# Tikhonov resolution limit for a pre-anneal doping profile

A silicon delta layer in GaAs is annealed, and its depth profile $M(z)$ is measured afterwards. The task is to recover the profile $C_0(z)$ that existed before the anneal. The model has one constant diffusivity $D$, a known anneal time $t$, no surface, and additive measurement noise $n(z)$.

## Conventions and result

The Fourier transform is $\tilde f(k)=\int f(z)\,e^{-ikz}\,dz$, with $k$ an angular wavenumber, and $\|f\|^2=\int |f(z)|^2dz$. The diffusion equation $\partial_t C=D\,\partial_z^2C$ becomes $\partial_t\tilde C=-Dk^2\tilde C$, so the anneal multiplies each component by

$$G(k)=e^{-Dk^2t},\qquad \tilde M=G\,\tilde C_0+\tilde n .$$

The Tikhonov estimate $C_\alpha$ is the function $f$ that minimises

$$J[f]=\|Gf-M\|^2+\alpha\|f\|^2,\qquad \alpha>0,$$

where $Gf$ denotes the profile $f$ after the anneal. The parameter $\alpha$ is dimensionless. The result has three parts:

1. **Filter:** $\tilde C_\alpha=H\tilde M$ with $H=\dfrac{G}{G^2+\alpha}$.
2. **Noise gain:** $H\le\dfrac{1}{2\sqrt\alpha}$ at every $k$.
3. **Crossover:** for $\alpha<1$ the bound is reached at $k_c=\sqrt{\dfrac{\ln(1/\alpha)}{2Dt}}$.

The name "crossover" comes from two bounds on the filter, $H<1/G$ and $H<G/\alpha$. The first is the unregularised inverse and grows with $k$; the second falls with $k$. They are equal where $G^2=\alpha$, which is $k=k_c$. The fraction of a true component that survives in the estimate is $GH=G^2/(G^2+\alpha)$. It decreases with $|k|$ and equals $1/2$ at $k_c$. This half-recovery point defines the resolution limit.

## Route 1: completing the square in Fourier space

**Separate the components.** Plancherel's theorem, for square-integrable $f$ and $M$, gives

$$J[f]=\frac{1}{2\pi}\int\left(|G\tilde f-\tilde M|^2+\alpha|\tilde f|^2\right)dk .$$

**Complete the square.** Since $G$ is real, the integrand equals

$$(G^2+\alpha)\left|\tilde f-\frac{G\tilde M}{G^2+\alpha}\right|^2+\frac{\alpha|\tilde M|^2}{G^2+\alpha}.$$

The second term does not depend on $f$. The first is non-negative and vanishes when $\tilde f=H\tilde M$. Because $H$ is bounded, this $\tilde f$ is square-integrable, so it is the minimiser. It is unique because $G^2+\alpha>0$. Because $H$ is real and even in $k$, real data give a real estimate.

**Find the largest gain.** The estimate is linear in the data, so the noise contributes $H\tilde n$ to it. Treat $H$ as a function of $G$:

$$\frac{dH}{dG}=\frac{\alpha-G^2}{(G^2+\alpha)^2}.$$

$H$ rises for $G<\sqrt\alpha$ and falls for $G>\sqrt\alpha$. Its maximum over positive $G$ is therefore

$$H\big|_{G=\sqrt\alpha}=\frac{\sqrt\alpha}{2\alpha}=\frac{1}{2\sqrt\alpha}.$$

**Locate it.** For real $k$, $G$ takes the values $0<G\le1$. If $\alpha<1$, the value $\sqrt\alpha$ lies in this range, and $e^{-Dk^2t}=\sqrt\alpha$ gives $Dk^2t=\tfrac12\ln(1/\alpha)$. The positive solution is $k_c$. If $\alpha>1$, the maximum is at $k=0$ and equals $1/(1+\alpha)$, which is below the bound.

## Route 2: conditional mean of a Gaussian model

This route works on a periodic depth grid and obtains the minimiser from covariances, without minimising $J$ component by component.

**Set up the grid.** Take $N$ points with spacing $h$. Profiles become real vectors $c$ and $m$. The anneal becomes a real symmetric matrix $A$ whose eigenvectors are the grid waves $e^{ik_jz}$, $k_j=2\pi j/(Nh)$, with eigenvalues $G(k_j)$. The factor $h$ from the integrals multiplies both terms of $J$ and can be dropped:

$$J(c)=\|Ac-m\|^2+\alpha\|c\|^2 .$$

**Attach a probability model.** Let $c$ and the noise $n$ be independent Gaussian vectors with zero mean and covariances $s^2\mathbf 1$ and $\sigma^2\mathbf 1$. Choose $\sigma^2/s^2=\alpha$, and let $m=Ac+n$. The joint density is

$$p(c,m)\propto\exp\left(-\frac{\|m-Ac\|^2}{2\sigma^2}-\frac{\|c\|^2}{2s^2}\right)=\exp\left(-\frac{J(c)}{2\sigma^2}\right).$$

At fixed $m$ this is a Gaussian in $c$. The peak of a Gaussian is its mean, so the minimiser of $J$ is the conditional mean $E[c\,|\,m]$.

**Compute the mean from covariances.** The model gives

$$E[c\,m^T]=s^2A,\qquad E[m\,m^T]=s^2A^2+\sigma^2\mathbf 1 .$$

Define $K=s^2A\,(s^2A^2+\sigma^2\mathbf 1)^{-1}$ and $e=c-Km$. Then $E[e\,m^T]=s^2A-K(s^2A^2+\sigma^2\mathbf 1)=0$. The vectors $e$ and $m$ are jointly Gaussian and uncorrelated, hence independent. Since $e$ has zero mean,

$$E[c\,|\,m]=Km,\qquad K=A\,(A^2+\alpha\mathbf 1)^{-1}.$$

On the wave with wavenumber $k_j$, $K$ has the eigenvalue $G/(G^2+\alpha)=H(k_j)$. Any real $k$ is a grid wavenumber for a suitable $N$ and $h$, so this is the same function $H(k)$ as in route 1.

**Bound the gain by comparing variances.** In one normalised grid wave, the data contain signal variance $G^2s^2$ and noise variance $\sigma^2$. From $(Gs-\sigma)^2\ge0$ follows $G^2s^2+\sigma^2\ge2Gs\sigma$, and therefore

$$H=\frac{Gs^2}{G^2s^2+\sigma^2}\le\frac{s}{2\sigma}=\frac{1}{2\sqrt\alpha}.$$

Equality requires $Gs=\sigma$: signal and noise have equal variance in the data. This condition reads $e^{-2Dk^2t}=\alpha$, and for $\alpha<1$ its positive solution is again $k_c$.

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Domain | unbounded depth axis | periodic grid |
| Profiles | square-integrable functions | finite real vectors |
| Statistics | none | Gaussian, white, independent signal and noise |
| Meaning of $\alpha$ | weight of the penalty | variance ratio $\sigma^2/s^2$ |

Both routes assume a constant and known $D$, a known $t$, and $\alpha>0$; the formula for $k_c$ also needs $\alpha<1$. Both minimise over all real profiles, so neither enforces $C_0\ge0$.

The statistics in route 2 are an auxiliary construction: for any $\alpha>0$ one can choose $s$ and $\sigma$ with the required ratio, and the minimiser of $J$ follows whatever the origin of the actual noise. If the signal and noise do have these statistics, $\alpha$ is fixed by their variances.

## Application to the delta layer

Let the pre-anneal profile be $C_0=N_s\,\delta(z)$ with sheet density $N_s$. This $C_0$ is not square-integrable, but the annealed profile is, so route 1 applies to the data. Without noise $\tilde M=N_sG$, and inserting $\alpha=e^{-2Dtk_c^2}$ gives

$$\tilde C_\alpha=N_s\,GH=\frac{N_s}{1+e^{2Dt(k^2-k_c^2)}} .$$

The estimate is a low-pass image of the delta layer, with the form of a Fermi function in $k^2$. Since $\tilde C_\alpha$ is positive, $C_\alpha(z)$ is largest at $z=0$. With $x=2Dtk^2$ and $\eta=\ln(1/\alpha)$,

$$C_\alpha(0)=\frac1\pi\int_0^\infty\tilde C_\alpha\,dk=\frac{N_s}{2\sqrt{2\pi Dt}}\,F_{-1/2}(\eta),$$

$$F_{-1/2}(\eta)=\frac{1}{\sqrt\pi}\int_0^\infty\frac{x^{-1/2}\,dx}{1+e^{x-\eta}} .$$

Define the equivalent width as $N_s$ divided by the peak concentration. It is $w_\alpha=2\sqrt{2\pi Dt}/F_{-1/2}(\eta)$ for the estimate and $w_M=\sqrt{4\pi Dt}$ for the annealed Gaussian.

Take an assumed diffusivity of 10⁻¹⁵ cm²/s and an anneal of 100 s. The annealed layer then has $w_M$ = 11.2 nm. Three choices of $\alpha$ give:

| $\alpha$ | $k_c$ (nm⁻¹) | $2\pi/k_c$ (nm) | largest gain | $w_\alpha$ (nm) |
|---|---|---|---|---|
| 10⁻² | 0.480 | 13.1 | 5 | 6.71 |
| 10⁻⁴ | 0.679 | 9.26 | 50 | 4.65 |
| 10⁻⁶ | 0.831 | 7.56 | 500 | 3.79 |

These numbers belong to the model with the assumed $D$.

The table shows the price of resolution. Dividing $\alpha$ by $q^2$ multiplies the largest gain by $q$, but adds just $\ln q/(Dt)$ to $k_c^2$. Resolution grows with the square root of a logarithm, while noise amplification grows as a power.

Each filter curve follows the unregularised inverse $1/G$ at small $k$, then turns over at its own $k_c$ and falls. The gain $H(k)$ is drawn on a logarithmic scale for the three values of $\alpha$ in the table, with $D$ = 10⁻¹⁵ cm²/s and $t$ = 100 s held fixed. As $\alpha$ is lowered, the maximum climbs by equal steps on this scale, but its shifts to larger $k$ become smaller.

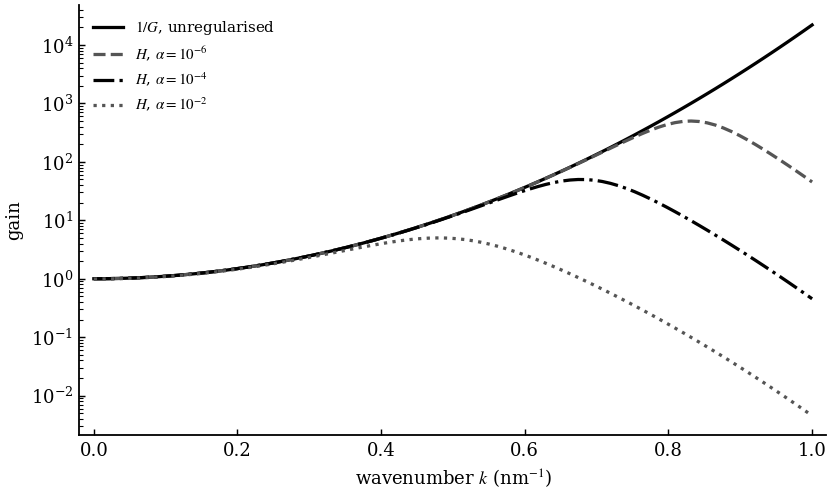

For an assumed sheet density of 5 × 10¹² cm⁻² and $\alpha$ = 10⁻⁴, the noise-free peak rises from 4.46 × 10¹⁸ cm⁻³ in the data to 1.07 × 10¹⁹ cm⁻³ in the estimate. A measurement ripple at $k_c$ with an assumed amplitude of 10¹⁶ cm⁻³ appears in the estimate with amplitude 5.00 × 10¹⁷ cm⁻³. At $\alpha$ = 10⁻⁶, a ripple of the same amplitude at the new $k_c$ appears with 5.00 × 10¹⁸ cm⁻³.